# Write speed against retention in a magneto-ionic memory

A magneto-ionic cell stores a bit in the position of mobile ions within an oxide film next to a magnetic layer. An electric field writes the bit by moving the ions across the film, and diffusion spreads them again once the field is off. Problems 1 to 4 rest on the following premises, and Problems 5 and 6 each change one of them.

1. The ions carry a charge $ze$, with $z>0$ and $e$ the elementary charge. They move independently of one another on a row of sites $x_n=na$ of equal energy.
2. An ion hops to a neighbouring site at the rate $\nu\exp(-U_b/kT)$, whatever its earlier hops. Here $U_b$ is the height of the barrier, $k$ is Boltzmann's constant, $T$ is the temperature, and the attempt frequency $\nu$ is independent of the field. At zero field every barrier has the height $U$, the activation energy, and its top lies midway between two sites.
3. The field $E$ acting on the ions is uniform, points along $+x$ during writing, and adds $-zeEx$ to the energy of an ion. Sites and barrier tops keep their positions in the field, and the barriers stay positive, $zeaE/2<U$.
4. Writing and storage take place at the same temperature, and the field is zero during storage.

The film has the thickness $L=Na$, so that $N$ forward hops cross it. The voltage across it is $V=EL$.

## Problem 1. Hopping rates in a field

Find the rates $\Gamma_+$ and $\Gamma_-$ for hops along and against the field. Show that they lead to the Boltzmann distribution when no net flux flows.

**Solution.** The barrier top ahead of an ion lies at a distance $a/2$, so the field lowers it by $zeaE/2$ relative to the occupied site. The top behind the ion is raised by the same amount. The two barriers are $U\mp zeaE/2$, and premise 2 gives

$$
\Gamma_\pm=\Gamma_0\,e^{\pm u},\qquad \Gamma_0=\nu\,e^{-U/kT},\qquad u=\frac{zeaE}{2kT}. \tag{1}
$$

The attempt frequency and the activation energy enter through the common factor $\Gamma_0$, and the field enters through $u$.

Let $p_n$ be the probability that the ion occupies site $n$. The net flux from $n$ to $n+1$ is $\Gamma_+p_n-\Gamma_-p_{n+1}$. It vanishes when

$$
\frac{p_{n+1}}{p_n}=e^{2u}=\exp\!\left(\frac{zeaE}{kT}\right).
$$

This is the Boltzmann factor for two sites whose energies differ by $zeaE$.

## Problem 2. Drift velocity and diffusion coefficient

An ion starts at $n=0$ on an unbounded row. Find the mean and the variance of its position at time $t$. From them obtain the drift velocity $v$ and the zero-field diffusion coefficient $D$.

**Solution.** Site $n$ gains probability from its two neighbours and loses probability to them:

$$
\frac{dp_n}{dt}=\Gamma_+p_{n-1}+\Gamma_-p_{n+1}-(\Gamma_++\Gamma_-)\,p_n. \tag{2}
$$

Introduce the generating function $G(q,t)=\sum_n p_ne^{qn}$, for which $G(q,0)=1$. Multiplying Eq. (2) by $e^{qn}$ and summing over $n$ gives

$$
\frac{\partial G}{\partial t}=\left[\Gamma_+(e^{q}-1)+\Gamma_-(e^{-q}-1)\right]G,
$$

so that $\ln G$ equals $t$ times the bracket. The first and second derivatives of $\ln G$ with respect to $q$ at $q=0$ are the mean and the variance of $n$. With $x=na$,

$$
\langle x\rangle=a(\Gamma_+-\Gamma_-)\,t,\qquad \langle x^2\rangle-\langle x\rangle^2=a^2(\Gamma_++\Gamma_-)\,t.
$$

The drift velocity is defined by $\langle x\rangle=vt$, and the diffusion coefficient as the variance divided by $2t$. In the field the latter is $a^2\Gamma_0\cosh u$. Storage takes place at $u=0$, so the two coefficients that govern the cell are

$$
v=2a\Gamma_0\sinh u,\qquad D=a^2\Gamma_0. \tag{3}
$$

As $E\to0$ the mobility $v/E$ tends to $zea^2\Gamma_0/kT=zeD/kT$, which is the Einstein relation.

## Problem 3. The law of write speed against retention

Define the write time $t_w=L/v$ and the retention time $t_r=L^2/D$.

(a) Find the ratio $R=t_r/t_w$.

(b) Find how $R$ depends on the thickness at a fixed voltage.

(c) Find the field and the voltage needed for a prescribed $R$.

**Solution.** (a) With $L=Na$, Eq. (3) gives

$$
t_w=\frac{N}{2\Gamma_0\sinh u},\qquad t_r=\frac{N^2}{\Gamma_0}. \tag{4}
$$

Both times are proportional to $1/\Gamma_0$, which cancels in their ratio:

$$
\boxed{\,R=\frac{t_r}{t_w}=2\,\frac{L}{a}\,\sinh\!\left(\frac{zeaE}{2kT}\right)} \tag{5}
$$

Under premises 1 to 4 the ratio is independent of the attempt frequency and of the activation energy. Raising $U$ by $\delta U$ multiplies the retention time by $e^{\delta U/kT}$ and multiplies the write time by the same factor.

(b) Let $w=zeV/kT=2Nu$ be the work done on an ion that crosses the film, in units of $kT$. Then

$$
R=2N\sinh\frac{w}{2N}=w\,\frac{\sinh u}{u}. \tag{6}
$$

The function $\sinh u/u=1+u^2/6+\dots$ has a power series with positive coefficients, so it rises from 1 as $u$ grows. At fixed $w$ a thicker film has a smaller $u$. The ratio therefore falls with thickness, from $2\sinh(w/2)$ at $N=1$ towards $w$ as $N\to\infty$.

In the weak-field limit $u\to0$ the ratio is $zeV/kT$, and the hop distance drops out as well. For $u\gg1$ the form $R=Ne^{u}(1-e^{-2u})$ shows that the ratio grows exponentially with the field.

(c) Inverting Eq. (5) gives

$$
E=\frac{2kT}{zea}\,\operatorname{arsinh}\frac{R}{2N},\qquad V=\frac{2NkT}{ze}\,\operatorname{arsinh}\frac{R}{2N}. \tag{7}
$$

For $R\gg N$ the inverse hyperbolic sine tends to $\ln(R/N)$. Each further factor of 10 in $R$ then costs an additional field $(2kT/zea)\ln10$.

## Problem 4. A film with two walls

The times in Eq. (4) were built from the coefficients of an unbounded row. Now confine the ion to the sites $0,1,\dots,N$, with no hops beyond either end. Site $N$ adjoins the magnetic layer.

(a) Find the mean time $\theta(u)$ that an ion starting at site $0$ takes to reach site $N$ for the first time. Find also its zero-field value $\theta(0)$.

(b) Measure the imbalance between the two sides of the film by

$$
m=\sum_{n=0}^{N}c_np_n,\qquad c_n=-\cos\frac{\pi(n+\tfrac12)}{N+1},
$$

which is positive when the ion lies on the magnetic side. Find how $m$ decays during storage.

**Solution.** (a) Let $\tau_n$ be the mean time to go from site $n$ to site $n+1$ for the first time. At the wall $\tau_0=1/\Gamma_+$. At any other site the ion waits for a mean time $1/(\Gamma_++\Gamma_-)$. It then either arrives or, with probability $\Gamma_-/(\Gamma_++\Gamma_-)$, steps back and needs a further time $\tau_{n-1}+\tau_n$. Collecting the terms in $\tau_n$ gives

$$
\tau_n=\frac{1}{\Gamma_+}+r\,\tau_{n-1},\qquad r=\frac{\Gamma_-}{\Gamma_+}=e^{-2u}. \tag{8}
$$

Iteration produces a geometric series with the sum $\tau_n=(1-r^{n+1})/(\Gamma_+-\Gamma_-)$. The crossing time is the sum of the $\tau_n$ from $n=0$ to $N-1$:

$$
\theta(u)=\sum_{n=1}^{N}\frac{1-r^{n}}{\Gamma_+-\Gamma_-}=t_w(1-\varepsilon),\qquad \varepsilon=\frac{1-e^{-w}}{N(e^{2u}-1)}. \tag{9}
$$

Since $e^{2u}-1>2u$, the correction obeys $0<\varepsilon<1/w$. The crossing time thus differs from $L/v$ by a fraction smaller than $kT/zeV$.

At zero field $r=1$, and Eq. (8) gives $\tau_n=(n+1)/\Gamma_0$. Hence

$$
\theta(0)=\frac{N(N+1)}{2\Gamma_0}=\frac{t_r}{2}\left(1+\frac1N\right). \tag{10}
$$

By mirror symmetry this is also the mean time in which a stored ion diffuses from site $N$ back to site $0$.

(b) At zero field Eq. (2) reads $dp_n/dt=\Gamma_0(p_{n+1}+p_{n-1}-2p_n)$, and the walls are included by setting $p_{-1}=p_0$ and $p_{N+1}=p_N$. The weights $c_n$ satisfy the same end conditions, and the addition theorem for the cosine gives

$$
c_{n+1}+c_{n-1}-2c_n=-4\sin^2\!\left(\frac{\pi}{2N+2}\right)c_n.
$$

The matrix of rates is symmetric, so in $dm/dt$ the second difference can be moved from $p_n$ to $c_n$. For any initial distribution it follows that $m(t)=m(0)\,e^{-t/t_m}$, with

$$
t_m=\frac{1}{4\Gamma_0\sin^2[\pi/(2N+2)]}. \tag{11}
$$

As $N\to\infty$, $\theta(0)/t_r$ tends to $1/2$ and $t_m/t_r$ tends to $1/\pi^2$. Either criterion for the loss of the bit multiplies $t_r$ by a factor fixed by $N$. The ratios $\theta(0)/\theta(u)$ and $t_m/\theta(u)$ remain independent of $\nu$ and $U$.

## Problem 5. A binding site at the magnetic layer

Change premise 1 by lowering the energy of site $N$ by $\Delta\ge0$, with all barrier tops unchanged. The bit is erased by a reversed field of the same magnitude, which drives the ion from site $N$ to site $0$. Find the mean first-passage times for writing, for erasing and for escape from site $N$ to site $0$ at zero field. Can binding raise the ratio of escape time to erase time without limit? Does it protect both values of the bit?

**Solution.** Writing ends at the first arrival on site $N$ and involves no hop out of that site. Its mean time is still $\theta(u)$.

For erasing, number the sites from the binding site, so that the reversed field again points towards increasing $n$. The recursion (8) is unchanged, but it starts from $\tau_0=e^{\Delta/kT}/\Gamma_+$. This exceeds the earlier starting value by $B/\Gamma_+$, where $B=e^{\Delta/kT}-1$. Each step of the recursion multiplies the excess by $r$. Summing over the $N$ steps, with $r^N=e^{-w}$, gives the erase time and the escape time:

$$
\theta_\Delta(u)=\theta(u)+B\,\frac{1-e^{-w}}{2\Gamma_0\sinh u},\qquad \theta_\Delta(0)=\theta(0)+B\,\frac{N}{\Gamma_0}. \tag{12}
$$

The two terms proportional to $B$ stand in the ratio $R/(1-e^{-w})$.

To compare the other two terms, note that $1-r^n$ is concave in $n$ and vanishes at $n=0$. Therefore $1-r^n\ge(n/N)(1-r^N)$ for $0\le n\le N$. Inserting this in the sum of Eq. (9) gives

$$
\theta(u)\ge\frac{(N+1)(1-e^{-w})}{4\Gamma_0\sinh u},
$$

and with Eq. (10) it follows that $\theta(0)/\theta(u)\le R/(1-e^{-w})$. Both pairs of terms obey this bound, and so do their sums:

$$
\frac{\theta_\Delta(0)}{\theta_\Delta(u)}\le\frac{R}{1-e^{-w}}. \tag{13}
$$

The bound is approached as $\Delta\to\infty$. For a deep binding site and $w\gg1$, the ratio of escape time to erase time is again given by Eq. (5).

Binding slows escape and erasing, but it does not protect the erased state. At zero field an ion on site $0$ still first reaches site $N$ in the mean time $\theta(0)$, since this passage involves no hop out of site $N$. The Boltzmann distribution gives that site the equilibrium occupation $p_N=1/(1+Ne^{-\Delta/kT})$. For a deep binding site, $e^{\Delta/kT}\gg N$, the cell is therefore monostable: the written state is its equilibrium, and the erased state is lost in the mean time $\theta(0)$.

## Problem 6. Barriers that deform in the field

Change premise 3 by letting the sites and barrier tops move. Take the energy of the ion to be

$$
W(x)=\frac U2\left(1-\cos\frac{2\pi x}{a}\right)-zeEx,
$$

and keep $\nu$ independent of the field. Find the ratio $R_{\sin}$ that replaces $R$, and bound its departure from Eq. (5).

**Solution.** With $\varphi=2\pi x/a$ and $s=zeaE/(\pi U)$, the energy is

$$
W=\frac U2\,(1-\cos\varphi-s\varphi).
$$

It is stationary where $\sin\varphi=s$, so wells exist for $s<1$. One minimum lies at $\varphi_0=\arcsin s$, and the maxima on either side lie at $\pm\pi-\varphi_0$. Successive minima are still a distance $a$ apart. Subtracting the energy of the minimum from those of the maxima gives the forward and backward barriers

$$
U_\pm=U\mp\frac{zeaE}{2}+U\,h(s),\qquad h(s)=\sqrt{1-s^2}+s\arcsin s-1.
$$

Both rates in Eq. (1), and hence $v$, acquire the factor $e^{-Uh/kT}$. The zero-field coefficient $D$ is unchanged because $h(0)=0$. Therefore

$$
R_{\sin}=R\,\exp\!\left[-\frac{U\,h(s)}{kT}\right]. \tag{14}
$$

The derivative $h'(s)=\arcsin s$ lies between $s$ and $\pi s/2$, so that $s^2/2\le h\le\pi s^2/4$. Using $s=2ukT/(\pi U)$ and $1-e^{-y}\le y$, we obtain

$$
0\le1-\frac{R_{\sin}}{R}\le\frac{u^2kT}{\pi U}. \tag{15}
$$

The attempt frequency still cancels, but the activation energy returns through the deformation of the barrier. For this potential Eq. (5) is an upper bound, and it is approached when $u^2\ll\pi U/kT$.

## Problem 7. Protons in GdOx under a Pd/Co layer

Model a cell as a GdOx gate oxide of thickness $L=$ 6 nm between a Pd/Co layer and a counter electrode, at $T=$ 300 K. The mobile ions are protons, $z=1$. In the model they are dilute, both interfaces block them, and there is no built-in field. The magnetic state of the Co is taken to be set by the imbalance $m$.

Assume a hop distance $a=$ 0.3 nm, an attempt frequency $\nu=$ 10¹³ s$^{-1}$, and three trial activation energies of 0.5, 0.8 and 1.1 eV. These parameters are assumed, and the results belong to the model.

(a) Find $R$ at 1, 3 and 6 V. Find also $R_{\sin}/R$ for $U=$ 0.8 eV.

(b) Find $t_w$ and $t_r$ at 3 V for each activation energy.

(c) For $U=$ 0.5 eV and the same voltage, find the times of Problem 4. Then add a binding site at the Co interface with an assumed depth $\Delta=$ 0.6 eV.

(d) Without the binding site, find the activation energy and the voltage that give $t_r=$ 3 × 10⁸ s together with $t_w=$ 10 ns.

**Solution.** (a) The film is $N=$ 20 hops thick, and $kT=$ 25.9 meV. Equations (5) and (14) give the following values.

| $V$ (V) | $E$ (V/nm) | $u$ | $w=eV/kT$ | $R$ | $R_{\sin}/R$ |
|---|---|---|---|---|---|
| 1 | 0.167 | 0.967 | 38.7 | 45.0 | 0.994 |
| 3 | 0.500 | 2.90 | 116 | 363 | 0.946 |
| 6 | 1 | 5.80 | 232 | 6620 | 0.802 |

At the lowest voltage $R$ exceeds its weak-field value $w$ by a factor of 1.16, and at the highest by a factor of 28.5. The largest lowering of a barrier is $eaE/2=$ 0.150 eV. This is less than each trial activation energy, so the barriers stay positive as premise 3 requires.

(b) Equations (1) and (4) give the times.

| $U$ (eV) | $\Gamma_0$ (s$^{-1}$) | $t_w$ (s) | $t_r$ (s) | $t_r/t_w$ |
|---|---|---|---|---|
| 0.5 | 3.98 × 10⁴ | 2.77 × 10⁻⁵ | 0.0100 | 363 |
| 0.8 | 0.364 | 3.03 | 1100 | 363 |
| 1.1 | 3.32 × 10⁻⁶ | 3.32 × 10⁵ | 1.21 × 10⁸ | 363 |

From the first row to the last, both times grow by a factor of 1.20 × 10¹⁰, and their ratio stays the same.

(c) The wall correction in Eq. (9) is $\varepsilon=$ 1.51 × 10⁻⁴, and the mean crossing time is $\theta(u)=$ 2.77 × 10⁻⁵ s. At zero field a proton diffuses back across the film in a mean time $\theta(0)=$ 0.00527 s. The imbalance decays with the time constant $t_m=$ 0.00112 s.

With the binding site the write time is unchanged, while Eq. (12) gives an escape time of 6.03 × 10⁶ s and an erase time of 1.66 × 10⁴ s. Their ratio is 363, which agrees with $R$ to the figures shown. In equilibrium a proton is off the binding site with a probability of only $1-p_N=$ 1.67 × 10⁻⁹, so the cell relaxes to the written state. An erased cell rewrites itself at zero field in the mean time $\theta(0)$, which is 190 write times.

(d) The required ratio is $R=$ 3.00 × 10¹⁶. The retention time fixes the activation energy through Eqs. (1) and (4):

$$
U=kT\ln\frac{\nu t_r}{N^2}.
$$

This gives $U=$ 1.12 eV. The ratio fixes the field through Eq. (7). The result is $u=$ 34.9, $E=$ 6.02 V/nm and $V=$ 36.1 V. The forward barrier is then 0.220 eV, so it is still positive.

For the sinusoidal barrier the same $U$ applies, and the field follows from setting Eq. (14) equal to the required ratio. The derivative of $\ln R_{\sin}$ with respect to $s$ is $(U/kT)[(\pi/2)\coth u-\arcsin s]$, which is positive, so there is at most one root. It lies at $s=$ 0.653 and corresponds to the higher voltage of 46.1 V.

How much voltage does a given ratio of retention time to write time cost? The figure shows the ratio against $V$ for $N=$ 20 and $T=$ 300 K, from Eq. (5) for rigid barriers of any height that keeps them positive, and from Eq. (14) for sinusoidal barriers with $U=$ 1.12 eV. Both curves leave the weak-field value $eV/kT$ far behind, but the rigid one settles to a factor of ten for every further 2.38 V and reaches the required ratio at 36.1 V, while the sinusoidal one bends below it and reaches that ratio only at 46.1 V.

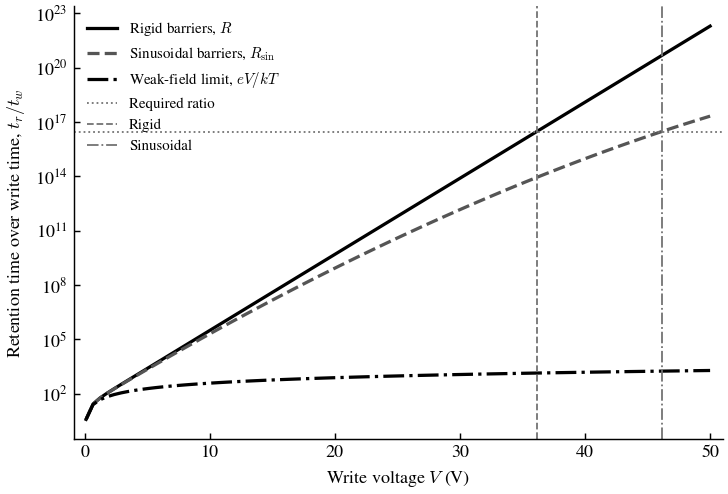

Thinning the film lowers the voltage but raises the field. For rigid barriers and a single hop, $N=1$, Eq. (7) gives 1.96 V at a field of 6.54 V/nm.

The model film of 6 nm thus needs 36.1 V to meet both targets with rigid barriers. Operated at 3 V, it obeys $t_r=R\,t_w$ with $R=$ 363, and the activation energy that gives a retention time of 3 × 10⁸ s gives a write time of 8.27 × 10⁵ s.